# Margin comments: how a localised charge moves the Kelvin parabola

**On the symbols.** A metal tip at bias $V$ stands a vacuum gap $z$ above an MgO film of thickness $d$ on grounded Ag(100). Without a localised charge the parabola of frequency shift against bias has its vertex at $V_0$, taken as independent of $z$, and $u=V-V_0$ is the electrostatic potential difference between tip and substrate. An F$^+$ centre is an oxygen vacancy that holds one electron. Removing O$^{2-}$ adds $+2e$ and the trapped electron adds $-e$, so the net charge is $q=+e$.

Three premises are used throughout:

- $q$ keeps its size and place during the bias sweep and the tip oscillation.
- The film is a linear dielectric that responds with its static constant $\varepsilon_r$.
- The oscillation is small, so that to first order $\Delta f=-(f_0/2k_c)\,\partial F/\partial z$, with $F$ positive when it pushes the tip away, $f_0$ the free frequency and $k_c$ the cantilever stiffness.

**On the three functions of the gap.** $C(z)$ is the tip–substrate capacitance without the charge. $\varphi(z)$ is the potential at the charge's site per unit tip potential, again without the charge. $g(z)$ is the potential at the site per unit charge with both metals at zero potential, less a part independent of $z$. Primes denote derivatives with respect to $z$.

**On the model junction.** The centre lies in the film surface, directly below the apex. The assumed parameters are $d=$ 1 nm, $z=$ 1.5 nm and an apex radius $R=$ 20 nm. The compiled static dielectric constant of MgO is 9.8 (room temperature, Hong 2013).

The model treats the tip as a paraboloid whose rings of radius $\rho$ each form a flat capacitor with vacuum gap $z+\rho^2/2R$. With $s=z+d/\varepsilon_r$, continuity of the displacement gives

$$\varphi=\frac{d/\varepsilon_r}{s},\qquad \varphi''=\frac{2d}{\varepsilon_r s^3},$$

and the sum over rings gives

$$C''=\int_0^\infty\frac{2\varepsilon_0\,2\pi\rho\,d\rho}{(s+\rho^2/2R)^3}=\frac{2\pi\varepsilon_0R}{s^2}.$$

For $g$ the tip is replaced by a flat metal plane at gap $z$. A surface charge wave of wavenumber $\kappa$ and unit amplitude then produces the potential amplitude $1/\{\varepsilon_0\kappa[\varepsilon_r\coth\kappa d+\coth\kappa z]\}$. Summing the waves of a point charge and differentiating, with $B=\varepsilon_r\coth\kappa d$, gives

$$g'=\frac{1}{2\pi\varepsilon_0}\int_0^\infty\frac{\kappa\,d\kappa}{(B\sinh\kappa z+\cosh\kappa z)^2},$$

$$g''=-\frac{1}{2\pi\varepsilon_0}\int_0^\infty\frac{2\kappa^2(B\cosh\kappa z+\sinh\kappa z)}{(B\sinh\kappa z+\cosh\kappa z)^3}\,d\kappa .$$

Every factor in the last integrand is positive, so $g''<0$. For $\varepsilon_r=1$ and $d\to\infty$ the force $-\tfrac12q^2g'$ becomes $-q^2/(16\pi\varepsilon_0z^2)$, the Coulomb attraction between a charge and its image in a plane.

## Wrong attempt: the image force as the cause

**This derivation is wrong, and so is its answer.**

> The charge attracts the tip through its image. The image energy is $\tfrac12q^2g$, so the image force contributes the gradient
> $$k_{\rm im}=-\tfrac12q^2g''.$$
> The Kelvin measurement reads this extra gradient as an extra bias $\Delta$ with the same capacitive gradient:
> $$\tfrac12C''\Delta^2=k_{\rm im}.$$
> The vertex therefore moves by
> $$\Delta_{\rm wrong}=|q|\sqrt{-g''/C''}.$$

In the model junction $k_{\rm im}$ is 8.41 × 10⁻⁴ N/m, and the attempt announces a shift of 62.3 mV.

## The symptom

**On the sign of the charge.** Reverse $q$ and $u$ together. Every potential in the linear junction changes sign, while every force stays the same. The parabola for $-q$ is therefore the mirror image, about $u=0$, of the parabola for $+q$, and its vertex shift must have the opposite sign. The attempt gives the same shift for both charges, because $q^2$ has erased the sign. A nonzero shift cannot meet both demands.

## The faulty line

**On $\tfrac12C''\Delta^2=k_{\rm im}$.** The image gradient does not contain $u$. Adding it to $\tfrac12C''u^2$ changes the height of the parabola and leaves the zero of its slope at $u=0$. The quantity $\Delta$ is the distance from the vertex at which the capacitive gradient has grown to $k_{\rm im}$. It is a distance along the old parabola, not a displacement of its vertex.

## The mended derivation

**On the origin of the cross term.** Compare two states of the junction. In the first, the tip is at unit potential and there is no charge. In the second, the tip is at zero potential and $q$ is present. Green's reciprocity theorem gives the tip charge in the second state as $-q\varphi$. By superposition,

$$Q_{\rm tip}=Cu-q\varphi,\qquad \Phi(\mathbf r_q)=u\varphi+qg .$$

The field energy, without its part independent of $z$, is

$$W=\tfrac12\left(Q_{\rm tip}u+q\Phi\right)=\tfrac12Cu^2+\tfrac12q^2g .$$

The cross terms cancel here. They return because the bias is held fixed: the source supplies $Q_{\rm tip}u$, which must be subtracted. Hence

$$U=W-Q_{\rm tip}u=-\tfrac12Cu^2+qu\varphi+\tfrac12q^2g .$$

**On the vertex.** With $F=-\partial U/\partial z$ at fixed $u$,

$$\frac{\partial F}{\partial z}=\tfrac12C''u^2-qu\varphi''-\tfrac12q^2g'' .$$

Completing the square gives

$$\frac{\partial F}{\partial z}=\tfrac12C''\left(u-\frac{q\varphi''}{C''}\right)^2-\tfrac12q^2\left(g''+\frac{\varphi''^2}{C''}\right).$$

For $C''\neq0$ the vertex shift is therefore

$$\boxed{\Delta V=\frac{q\,\varphi''(z)}{C''(z)}}$$

It is linear in $q$ and free of $g$. The image term appears in the height alone. With the bias applied to the tip and both second derivatives positive, a positive charge moves the vertex to more positive bias.

Completing the square separates a change of height from a shift of the vertex, and the figure shows both in $\partial F/\partial z$ against $u$ for the model junction, with $z=$ 1.5 nm, $d=$ 1 nm, $R=$ 20 nm and $\varepsilon_r=$ 9.8 held fixed. The image term alone raises the parabola and leaves its vertex at $u=0$. With the cross term included, the vertex lies at 18.3 mV for $q=+e$ and at −18.3 mV for $q=-e$, and the two curves are mirror images about $u=0$.

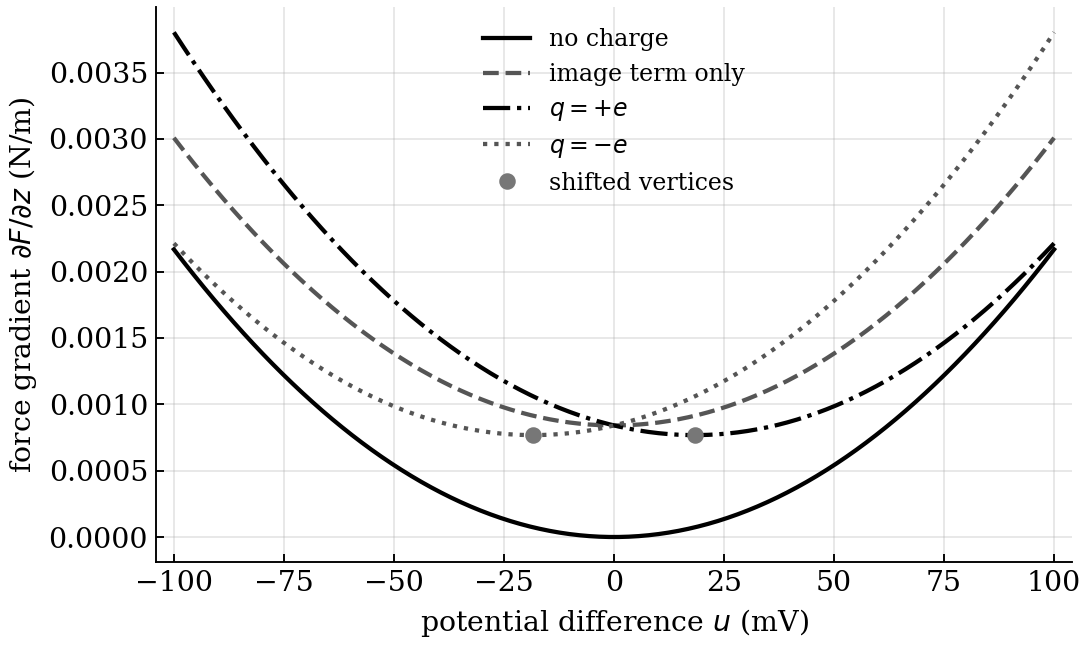

**On the dependence on distance.** For the model tip the ratio becomes

$$\Delta V=\frac{q\,d}{\pi\varepsilon_0\varepsilon_rR\,(z+d/\varepsilon_r)} ,$$

which falls as the gap opens. The geometry decides this. For a flat tip of area $A$, with $C=\varepsilon_0A/s$ and the same $\varphi$, both second derivatives vary as $s^{-3}$, and $\Delta V=qd/(\varepsilon_0\varepsilon_rA)$ does not depend on $z$.

## The size of the error

**On the F$^+$ centre in the model junction.** The two formulas give, for the centre and for a charge $-e$ at the same site:

| Charge | Correct shift (mV) | Wrong attempt (mV) | Error (mV) |
|---|---:|---:|---:|
| $+e$ | 18.3 | 62.3 | 43.9 |
| $-e$ | −18.3 | 62.3 | 80.6 |

For the F$^+$ centre the attempt has the right sign and is too large by a factor of 3.40. For the negative charge the sign is wrong as well.

At a second assumed gap of 3 nm the correct shift for $+e$ is 9.47 mV. These values belong to the model junction with its assumed dimensions.